\section*{How a repulsive copper film answers a change}

A thin copper film has no superconducting state in the model used here, because its electrons repel each other in the Cooper channel. Its magnetoconductance still carries a trace of that channel. If one condition is changed and all others are held, which way does the magnetoconductance move, and how far? Five changes are tried: stronger repulsion, cooling, strong spin--orbit scattering, faster dephasing, and a coupling of opposite sign. Cover the text after each stop and commit to a sign before reading on.

\subsection*{The quantity that responds}

SI units are used, and $e>0$ is the elementary charge. Let $\Delta\sigma=\sigma(B)-\sigma(0)$ be the change of sheet conductance in a perpendicular field $B$. The film is diffusive and two-dimensional for phase-coherent motion. Two field-dependent terms are kept: weak localisation and the Maki--Thompson term. Then
\begin{equation}
\Delta\sigma=G_0\,(\alpha-\beta)\,f(b),\qquad G_0=\frac{e^2}{2\pi^2\hbar},\qquad b=\frac{B}{B_\varphi},
\end{equation}
\begin{equation}
f(b)=\psi\!\left(\tfrac12+\tfrac1b\right)+\ln b,\qquad B_\varphi=\frac{\hbar}{4eD\tau_\varphi}.
\end{equation}
Here $\psi$ is the digamma function, $D$ the diffusion constant and $\tau_\varphi$ the dephasing time. Magnetic scattering is absent. The number $\alpha$ is 1 for weak spin--orbit scattering and $-\tfrac12$ for strong. The number $\beta$ is Larkin's function. The premises on energy are $4eDB\ll k_BT$ and $\hbar/\tau_\varphi\ll k_BT$.

\textbf{Stop and predict.} Is $f$ positive, and does it grow with field?

Put $z=1/b$. In $\psi'(z+\tfrac12)=\sum_{n\ge0}(n+z+\tfrac12)^{-2}$ each term is the midpoint value of the convex function $(t+z)^{-2}$ on $n<t<n+1$, so it is smaller than the integral over that interval. The sum is therefore smaller than $1/z$, and $\psi(\tfrac12+z)-\ln z$ falls as $z$ grows. It tends to zero for $z\to\infty$. Hence $f$ is positive and grows with $b$. For small $b$ it becomes $b^2/24$.

The sign of $\Delta\sigma$ is thus the sign of $\alpha-\beta$. The Maki--Thompson term raises the zero-field conductance when $\beta>0$, and the field removes this gain. That is why $\beta$ enters with a minus sign.

\subsection*{From repulsion to an effective coupling}

Let $g>0$ be the dimensionless repulsion between the two electrons of a pair, acting up to a cutoff energy $k_B\theta$. Repeated scattering gives an amplitude $\Gamma$ that obeys $\Gamma=g-g\Lambda\Gamma$, where
\begin{equation}
\Lambda=\int_0^{\theta/2T}\frac{\tanh y}{y}\,dy=\ln\frac{2e^{\gamma}\theta}{\pi T}\qquad(T\ll\theta)
\end{equation}
and $\gamma$ is Euler's constant. The solution is
\begin{equation}
\Gamma=\frac1K,\qquad K=\frac1g+\Lambda .
\end{equation}

\textbf{Stop and predict.} Does cooling strengthen or weaken the effective repulsion?

Cooling raises $\Lambda$, so $K$ grows and $\Gamma$ falls. The repulsion is screened by repeated scattering.

For attraction of strength $|g|$ the same steps give the amplitude $-1/L$ with $L=1/|g|-\Lambda$. A superconducting transition lies where $L=0$, so $L=\ln(T/T_c)$. One variable covers both cases: $L=\ln(T/T_c)$ for attraction in the normal state, and $L=-K$ for repulsion. For repulsion one may still write $L=\ln(T/T_*)$, with $T_*=(2e^\gamma/\pi)\,\theta\,e^{1/g}$. This $T_*$ lies above $\theta$ and marks no transition.

\subsection*{Larkin's function}

At pair energy $\hbar\omega$ set $x=\hbar\omega/4k_BT$. At zero pair wavevector the diffusive pair propagator then has the denominator $L+\Psi(x)$, with $\Psi(x)=\psi(\tfrac12+ix/\pi)-\psi(\tfrac12)$. Larkin's function, as an integral over real pair energies, is
\begin{equation}
\beta=2\int_{-\infty}^{\infty}\frac{[\operatorname{Im}\Psi(x)]^2}{\sinh^2(2x)\,|L+\Psi(x)|^2}\,dx .
\end{equation}
Since $\operatorname{Im}\Psi=(\pi/2)\tanh x$ and $\sinh2x=2\sinh x\cosh x$, this becomes
\begin{equation}
\beta=\frac{\pi^2}{4}\int_0^\infty\frac{\operatorname{sech}^4x\;dx}{[L+\operatorname{Re}\Psi(x)]^2+(\pi^2/4)\tanh^2x}.
\end{equation}

\textbf{Stop and predict.} Does a repulsive coupling make $\beta$ negative?

It does not. The integrand is positive for either sign of $L$. When $|L|$ is large compared with $|\Psi|$ in the thermal window set by $\operatorname{sech}^4x$, the denominator is $L^2$. The remaining integral is $\tfrac23$, so
\begin{equation}
\beta\simeq\frac{\pi^2}{6L^2}=\frac{\pi^2}{6K^2}\quad\text{for repulsion.}
\end{equation}
Small relative changes follow by differentiation:
\begin{equation}
\frac{\partial\ln\beta}{\partial\ln g}=\frac{2}{gK},\qquad
\frac{\partial\ln\beta}{\partial\ln T}=\frac{2}{K}.
\end{equation}
In this leading form a relative change of $g$ moves $\beta$ by $1/g$ times as much as the same relative change of $T$.

\subsection*{The starting film}

The film is 20 nm thick, at 4 K, in a field of 5 mT. Its repulsion is assumed to be $g=$ 0.15, its diffusion constant is assumed to be 10 cm$^2$/s, and its dephasing time is assumed to be 150 ps. The cutoff temperature $\theta$ is assumed to equal the Debye temperature of fcc copper, for which a compiled value is 343 K (listed by Wikipedia, temperature not stated). Spin--orbit scattering is weak, so $\alpha=1$. The results belong to this model film.

These data give $\Lambda=$ 4.58, $K=$ 11.2 and $B_\varphi=$ 1.10 mT. The leading form gives $\beta=$ 0.0130, and the full integral gives 0.0135. With $f=$ 0.351 the response is $\Delta\sigma/G_0=$ 0.346, where $G_0=$ 1.23 × 10⁻⁵ S.

The premises can be checked. The phase-coherence length $\sqrt{D\tau_\varphi}$ is 387 nm and the magnetic length $\sqrt{\hbar/4eB}$ is 181 nm, both larger than the thickness. At half the starting temperature, the coldest case below, $4eDB/k_BT$ is 0.12 and $\hbar/(\tau_\varphi k_BT)$ is 0.025.

\subsection*{Change 1: double the repulsion}

\textbf{Stop and predict.} The coupling $g$ goes from 0.15 to 0.300. Does $\Delta\sigma$ rise or fall, and does $\beta$ grow by a factor of four?

\emph{Reasoning.} Doubling $g$ halves $1/g$ but leaves $\Lambda$ alone. Thus $K$ falls to less than its old value but stays above half of it. The leading form then makes $\beta$ grow by less than four. Since $\alpha=1$ exceeds $\beta$, the difference $\alpha-\beta$ shrinks and $\Delta\sigma$ falls.

\emph{Calculation.} $K$ becomes 7.91, and the leading form multiplies $\beta$ by 2.02. The full integral gives $\beta=$ 0.0275. The magnetoconductance falls by 1.43 per cent.

There is also a ceiling. For any $g>0$ one has $K>\Lambda$, so the leading form stays below $\pi^2/6\Lambda^2$, which is 0.0785 here. Stronger repulsion therefore cannot reverse the sign of $\alpha-\beta$ in this film within the leading form.

\subsection*{Change 2: halve the temperature}

\textbf{Stop and predict.} Restore $g$ and cool from 4 K to 2.00 K, with $\tau_\varphi$ held fixed. Does $\Delta\sigma$ rise or fall, and by more or less than in Change 1?

\emph{Reasoning.} Cooling adds $\ln2$ to $K$. The effective repulsion weakens, $\beta$ falls, and $\alpha-\beta$ rises. For $g=$ 0.15 the shift $\ln2=$ 0.693 in $K$ is smaller than the shift $1/(2g)=$ 3.33 of Change 1.

\emph{Calculation.} $K$ becomes 11.9 and the leading form multiplies $\beta$ by 0.887. The full integral gives 0.0119. The magnetoconductance rises by 0.16 per cent. Because $B_\varphi$ is fixed, none of this rise comes from $f$.

\subsection*{Change 3: make spin--orbit scattering strong}

\textbf{Stop and predict.} Restore the temperature and let spin--orbit scattering be strong compared with dephasing and with the field. Does $\beta$ now oppose weak localisation or support it?

\emph{Reasoning.} The Maki--Thompson term comes from spin-singlet pairs, which spin--orbit scattering does not break, so $\beta$ is unchanged. The other term becomes $\alpha=-\tfrac12$. Now $\alpha$ and $-\beta$ have the same sign. The magnetoconductance turns negative, and its magnitude is slightly larger than half of $G_0f$.

\emph{Calculation.} $\alpha-\beta$ becomes −0.513, and $\Delta\sigma/G_0$ becomes −0.180. Its magnitude is 0.520 of the starting value. The same positive $\beta$ that reduced the response for $\alpha=1$ enlarges it for $\alpha=-\tfrac12$.

\subsection*{Change 4: halve the dephasing time}

\textbf{Stop and predict.} Return to weak spin--orbit scattering and halve $\tau_\varphi$. Which factor moves: $\alpha-\beta$, $f$, or both?

\emph{Reasoning.} $K$ contains $g$, $\theta$ and $T$, but not $\tau_\varphi$. Larkin's function therefore stays where it was. The field $B_\varphi$ doubles, $b$ halves, and $f$ falls because it grows with $b$. In the small-field form $b^2/24$ it would fall to one quarter.

\emph{Calculation.} $b$ goes from 4.56 to 2.28, and $f$ from 0.351 to 0.141. The magnetoconductance keeps 40.2 per cent of its starting value. This change acts on weak localisation and on the Maki--Thompson term by the same factor.

\subsection*{Change 5: reverse the sign of the coupling}

\textbf{Stop and predict.} Restore $\tau_\varphi$ and replace the repulsion by an attraction of the same strength. Larkin's function is positive for both signs. Does $\beta$ therefore stay the same?

\emph{Reasoning.} The two parts of $K=1/g+\Lambda$ added. For attraction they subtract, $L=1/|g|-\Lambda$. The magnitude of $L$ is smaller, so $\beta$ is larger and $\Delta\sigma$ falls.

\emph{Calculation.} $L$ is 2.09, with $T_c=$ 0.495 K, so the film is normal at 4 K. The leading form would give $\beta=$ 0.377, while the full integral gives 0.303. The full value is used, because $|\Psi|$ is no longer small beside $L$. It is 22.5 times the value for repulsion, and the magnetoconductance falls by 29.3 per cent.

\textbf{Stop and predict.} If this attractive film is then cooled to 2.00 K, does $\beta$ fall as it did in Change 2?

It rises, from 0.303 to 0.609. Cooling raises $\Lambda$ in both cases, but this raises $K$ and lowers $L$. The direction in which $\beta$ moves on cooling thus separates the two signs of coupling in this model.

Larkin's function $\beta$ from the full integral is plotted on a logarithmic scale against temperature for attraction and repulsion of the same strength, $|g|=$ 0.15, with $\theta=$ 343 K. On cooling, the curve for attraction rises and the curve for repulsion falls. Both stay below the line $\alpha=1$ in this range, so with weak spin--orbit scattering $\Delta\sigma$ is positive for either sign of coupling.

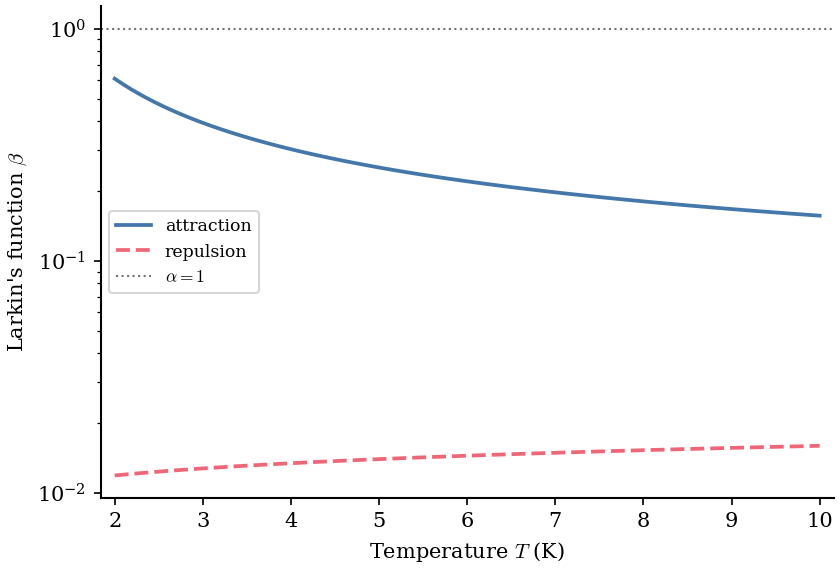

\subsection*{The branch that repulsion cannot reach}

For attraction near $T_c$ write $\varepsilon=\ln(T/T_c)\ll1$. Small $x$ dominates the integral for $\beta$, where $\operatorname{Im}\Psi\simeq\pi x/2$, and
\begin{equation}
\beta\simeq\frac{\pi^2}{4}\int_0^\infty\frac{dx}{\varepsilon^2+\pi^2x^2/4}=\frac{\pi^2}{4\varepsilon}.
\end{equation}
At zero field, summing over pair wavevectors $q$ with $u=\pi\hbar Dq^2/8k_BT$ gives
\begin{equation}
\sigma_{\rm MT}=\frac{e^2}{8\hbar}\int_0^\infty\frac{du}{(u+\varepsilon)(u+\delta)}
=\frac{e^2}{8\hbar}\,\frac{\ln(\varepsilon/\delta)}{\varepsilon-\delta},\qquad
\delta=\frac{\pi\hbar}{8k_BT\tau_\varphi}\ll1.
\end{equation}
For $\delta\ll\varepsilon$ the derivative $\partial\sigma_{\rm MT}/\partial\ln\tau_\varphi$ tends to $e^2/8\hbar\varepsilon$. This equals $\beta G_0$ with $\beta=\pi^2/4\varepsilon$, so the zero-field and magnetoconductance results agree.

\textbf{Stop and predict.} Can the repulsive film enter this branch by cooling?

It cannot. There $L=-K$, and cooling moves $L$ further from zero.

\subsection*{The answers together}

\begin{center}
\begin{tabular}{lccc}
\hline
Condition & $\beta$ & $f$ & $\Delta\sigma/G_0$\\
\hline
Starting film & 0.0135 & 0.351 & 0.346\\
Repulsion doubled & 0.0275 & 0.351 & 0.341\\
Temperature halved & 0.0119 & 0.351 & 0.346\\
Strong spin--orbit scattering & 0.0135 & 0.351 & −0.180\\
Dephasing time halved & 0.0135 & 0.141 & 0.139\\
Coupling reversed & 0.303 & 0.351 & 0.245\\
\hline
\end{tabular}
\end{center}

To predict a further change, ask three questions in order. Does it alter $\alpha$? Does it alter $L$, and in which direction? Does it alter $B/B_\varphi$? The first two set the prefactor $\alpha-\beta$, and the third sets $f$.